\section*{Random-bonding statistics of silicon--nitrogen tetrahedra}

\textbf{Premises and conventions.} The film is hydrogen-free $\mathrm{SiN}_x$. Each silicon atom has four single bonds and each nitrogen atom three. There are no dangling bonds and no N--N bonds. $N_{\mathrm{Si}}$ is the number of silicon atoms per volume, and $x$ is the number of nitrogen atoms per silicon atom. A bond has two ends, one on each partner. A silicon end is called N-attached if its partner is nitrogen. The number of N-attached ends on one silicon atom is $v=0,\dots,4$.

\subsection*{Problem 1. The bond budget}
Find the range of $x$, the fraction $p$ of silicon ends that are N-attached, and the densities of Si--N and Si--Si bonds.

\textit{Solution.} Nitrogen supplies $3xN_{\mathrm{Si}}$ ends per volume. Since N--N bonds are absent, each of them takes one silicon end:
\begin{equation}
N_{\mathrm{SiN}}=3xN_{\mathrm{Si}} .
\end{equation}
Silicon supplies $4N_{\mathrm{Si}}$ ends, so $3x\le 4$, and
\begin{equation}
p=\frac{3x}{4},\qquad 0\le x\le\frac43 .
\label{eq:p}
\end{equation}
The silicon ends left over number $4N_{\mathrm{Si}}(1-p)$ per volume. They bond to each other, two ends per bond:
\begin{equation}
N_{\mathrm{SiSi}}=2N_{\mathrm{Si}}(1-p)=2N_{\mathrm{Si}}\left(1-\frac{3x}{4}\right).
\label{eq:sisi}
\end{equation}
Randomness has not been used. Equation \eqref{eq:sisi} holds for every arrangement that obeys the premises.

\subsection*{Problem 2. Drawing silicon ends at random}
Take $n$ silicon atoms and $m$ nitrogen atoms, with $M=3m$ and $4n-M$ even. Random bonding means three steps:
\begin{enumerate}
\item every set of $M$ out of the $4n$ silicon ends is equally likely to be the N-attached set;
\item the nitrogen ends are matched to this set uniformly at random;
\item the remaining silicon ends are paired uniformly at random.
\end{enumerate}
Specify $j$ silicon ends and $k$ further ones. Find the probability that the first $j$ are N-attached and the other $k$ are not, and its limit for $n\to\infty$ with $m/n\to x$ and $j,k$ fixed.

\textit{Solution.} The favourable sets contain the $j$ ends and draw their other $M-j$ members from $4n-j-k$ ends. With the falling product $(a)_r=a(a-1)\cdots(a-r+1)$ and $(a)_0=1$,
\begin{equation}
w_n(j,k)=\frac{\binom{4n-j-k}{M-j}}{\binom{4n}{M}}
=\frac{(M)_j\,(4n-M)_k}{(4n)_{j+k}} .
\label{eq:w}
\end{equation}
Numerator and denominator both have $j+k$ factors. Divide each factor by $4n$. Since $M/(4n)\to 3x/4=p$, and the subtracted integers stay fixed,
\begin{equation}
\lim_{n\to\infty}w_n(j,k)=p^{\,j}(1-p)^k .
\label{eq:lemma}
\end{equation}
A fixed number of ends therefore behaves as independent trials in the large film, although the total $M$ is prescribed.

\subsection*{Problem 3. The five tetrahedra}
Find the probability $P_v$ that a silicon atom has $v$ N-attached ends, and show that the fraction of such atoms in a large film converges to $P_v$.

\textit{Solution.} There are $\binom4v$ ways to choose which of the four ends are N-attached. Each has probability $w_n(v,4-v)$. By \eqref{eq:lemma},
\begin{equation}
P_v=\binom4v p^{v}(1-p)^{4-v},\qquad p=\frac{3x}{4}.
\label{eq:binomial}
\end{equation}
Let $f_v$ be the fraction of the $n$ atoms with $v$ N-attached ends, $q_n$ the probability for one atom, and $r_n$ the probability that two given atoms both have this $v$. Then
\begin{equation}
\langle f_v^2\rangle-\langle f_v\rangle^2
=\frac{q_n}{n}+\left(1-\frac1n\right)r_n-q_n^2 .
\end{equation}
Two atoms have eight ends, so \eqref{eq:lemma} with $j=2v$, $k=8-2v$ gives $r_n\to P_v^2$. Also $q_n\to P_v$. The variance tends to zero, and $f_v$ converges to $P_v$ in probability.

As nitrogen is added, the most frequent tetrahedron changes from $v=0$ through $v=1$, 2 and 3 to $v=4$, and in the middle of the range all five kinds are present together. The curves show the large-film fractions $P_v$ of \eqref{eq:binomial} against $x$, from pure silicon to the limit $x=4/3$.

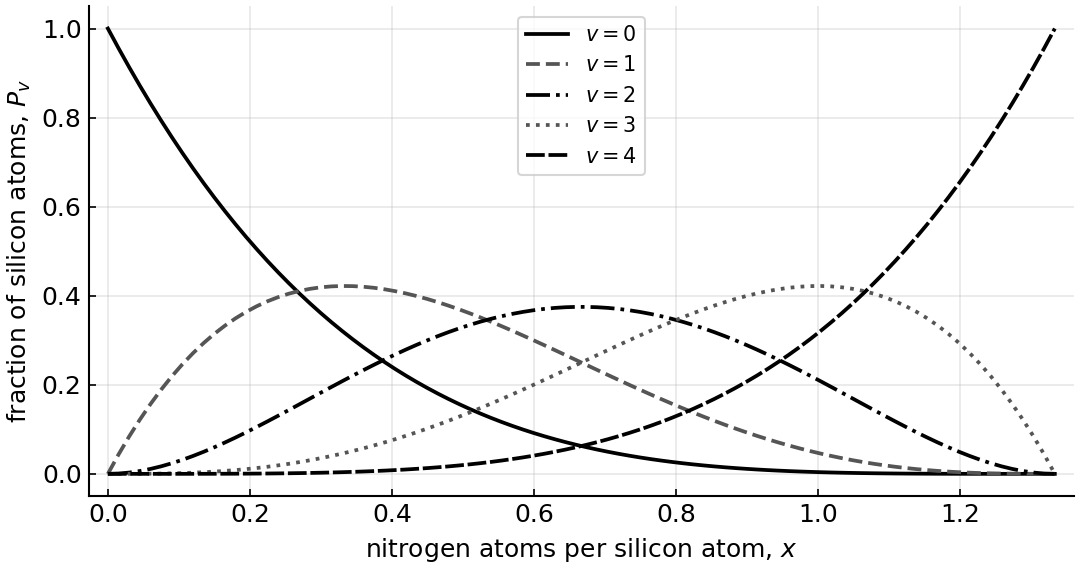

\subsection*{Problem 4. From bonds to neighbours}
The random matching permits one nitrogen atom to bond twice to the same silicon atom, and a silicon atom to bond to itself. Show that neither event changes the fractions in the limit.

\textit{Solution.} A nitrogen atom has three pairs of ends. Once the first end of a pair is placed, the second falls on one of $4n-1$ silicon ends, and 3 of these belong to the same silicon atom. The expected number of double attachments is
\begin{equation}
D_n=3m\,\frac{3}{4n-1}\;\longrightarrow\;\frac{9x}{4}.
\end{equation}
A silicon atom has six pairs of ends. Put $L=4n-M$. Both ends of a pair are left over with probability $L(L-1)/[4n(4n-1)]$, and they are then paired with each other with probability $1/(L-1)$. The expected number of self-bonds is
\begin{equation}
S_n=6n\,\frac{L}{4n(4n-1)}\;\longrightarrow\;\frac32(1-p).
\end{equation}
Both expectations stay finite while $n$ grows, so the expected share of affected atoms vanishes. In the limit $v$ is the number of nitrogen neighbours, and \eqref{eq:binomial} is its distribution.

\subsection*{Problem 5. What the mean fixes and what it leaves open}
Find the mean and variance of $v$, and recover \eqref{eq:sisi} from \eqref{eq:binomial}. Compare with a separated model in which each silicon atom has either $v=0$ or $v=4$, at the same $x$ and $N_{\mathrm{Si}}$.

\textit{Solution.} The generating function is
\begin{equation}
G(s)=\sum_{v=0}^{4}P_v s^v=(1-p+ps)^4 .
\end{equation}
Its derivatives at $s=1$ are $G'=4p$ and $G''=12p^2$. Hence
\begin{equation}
\langle v\rangle=4p=3x,\qquad
\sigma^2=G''+G'-G'^2=4p(1-p).
\end{equation}
An atom with $v$ nitrogen neighbours has $4-v$ ends in Si--Si bonds, and each bond is shared by two ends:
\begin{equation}
N_{\mathrm{SiSi}}=\frac{N_{\mathrm{Si}}}{2}\sum_{v=0}^{4}(4-v)P_v
=\frac{N_{\mathrm{Si}}}{2}(4-4p)=2N_{\mathrm{Si}}(1-p).
\end{equation}
In the separated model let a fraction $g$ of the silicon atoms have $v=4$. The nitrogen budget demands $4g=3x$, so $g=p$. The mean is the same, and so is $N_{\mathrm{SiSi}}$. The variance is
\begin{equation}
\sigma_{\mathrm{sep}}^2=16p-16p^2=4\sigma^2 .
\end{equation}
The Si--Si bond density cannot tell the two arrangements apart. The distribution of $v$ can, for $0<p<1$.

\subsection*{Problem 6. The surroundings of a Si--Si bond}
Let $x<4/3$. Two bonded silicon atoms have six further ends. Find the probability $B_k$ that $k$ of these are N-attached. Call the bond isolated if $k=6$, and find the composition at which isolated bonds are densest at fixed $N_{\mathrm{Si}}$.

\textit{Solution.} Specify two silicon ends on different atoms, and condition on their being bonded to each other. For every N-attached set that avoids both, the pairing probability is the same, $1/(L-1)$. The conditioned N-attached set is therefore uniform among the sets of $M$ out of the other $4n-2$ ends. Replacing $4n$ by $4n-2$ does not alter the limit in Problem 2, so the six ends are independent trials:
\begin{equation}
B_k=\binom6k p^k(1-p)^{6-k}.
\label{eq:back}
\end{equation}
The same argument for the three further ends of one partner gives a binomial law with three trials. It agrees with weighting each atom by its number of Si--Si ends:
\begin{equation}
\frac{(4-v)P_v}{4(1-p)}=\binom3v p^v(1-p)^{3-v},\qquad v=0,\dots,3 .
\end{equation}
The density of isolated bonds is
\begin{equation}
N_{\mathrm{iso}}=N_{\mathrm{SiSi}}B_6=2N_{\mathrm{Si}}(1-p)p^6 .
\label{eq:iso}
\end{equation}
Its derivative with respect to $p$ is $2N_{\mathrm{Si}}p^5(6-7p)$, positive below $p=6/7$ and negative above. The maximum lies at $x=4p/3=8/7$. Adding nitrogen lowers the number of Si--Si bonds throughout, yet it raises the number of isolated ones up to this composition.

\subsection*{Problem 7. A silicon-rich storage film}
Apply the results to a model film with $x=0.6$. Its mass density is assumed to be $\rho=2500$ kg/m$^3$. The atomic masses are $m_{\mathrm{Si}}=28.085$ amu and $m_{\mathrm{N}}=14.007$ amu. Find the tetrahedra, the bond densities, and the first-order change of $N_{\mathrm{SiSi}}$ if $x$ rises by $0.02$ at fixed $\rho$.

\textit{Solution.} Equation \eqref{eq:p} gives $p=0.450$. The fractions follow from \eqref{eq:binomial}; the last column is the separated model of Problem 5.

\begin{center}
\begin{tabular}{cccc}
$v$ & tetrahedron & random & separated\\
\hline
0 & Si--Si$_4$ & 0.0915 & 0.550\\
1 & Si--Si$_3$N & 0.299 & 0\\
2 & Si--Si$_2$N$_2$ & 0.368 & 0\\
3 & Si--SiN$_3$ & 0.200 & 0\\
4 & Si--N$_4$ & 0.0410 & 0.450
\end{tabular}
\end{center}

The most frequent tetrahedron in the random film has two nitrogen neighbours. The mean is $\langle v\rangle=1.80$ and the variance $0.990$, against $3.96$ for the separated film. Mixed tetrahedra, $v=1,2,3$, hold a fraction $0.867$ of the silicon atoms.

Each silicon atom brings the mass $m_{\mathrm{Si}}+xm_{\mathrm{N}}$, so
\begin{equation}
N_{\mathrm{Si}}=\frac{\rho}{m_{\mathrm{Si}}+xm_{\mathrm{N}}} .
\end{equation}
This is 41.3 nm$^{-3}$. From \eqref{eq:sisi},
\begin{equation}
N_{\mathrm{SiSi}}=\frac{2\rho\,(1-3x/4)}{m_{\mathrm{Si}}+xm_{\mathrm{N}}},
\label{eq:film}
\end{equation}
which is 45.4 nm$^{-3}$, or 1.10 Si--Si bonds per silicon atom. The Si--N bond density is 74.3 nm$^{-3}$. Si--Si bonds thus make up the fraction
\begin{equation}
\frac{N_{\mathrm{SiSi}}}{N_{\mathrm{SiSi}}+N_{\mathrm{SiN}}}=\frac{1-p}{1+p}
\end{equation}
of all bonds, here 0.379.

By \eqref{eq:back} a Si--Si bond has on average $6p=2.70$ nitrogen atoms on its six further ends. The isolated fraction is $p^6=0.00830$, less than one bond in a hundred. Equation \eqref{eq:iso} gives an isolated-bond density of 0.377 nm$^{-3}$. At this composition nearly all Si--Si bonds share a silicon atom with another Si--Si bond.

The logarithmic derivative of \eqref{eq:film} at fixed $\rho$ is
\begin{equation}
\frac{1}{N_{\mathrm{SiSi}}}\frac{dN_{\mathrm{SiSi}}}{dx}
=-\frac{3}{4-3x}-\frac{m_{\mathrm{N}}}{m_{\mathrm{Si}}+xm_{\mathrm{N}}} .
\end{equation}
The first term is the loss of Si--Si ends to nitrogen. The second is the dilution of silicon at fixed mass density. Multiplied by the rise of $0.02$ in $x$, their sum gives a relative change of $-0.0350$ in the Si--Si bond density. The densities per volume rest on the assumed $\rho$; the fractions and the bonds per silicon atom follow from $x$ and the bonding premises.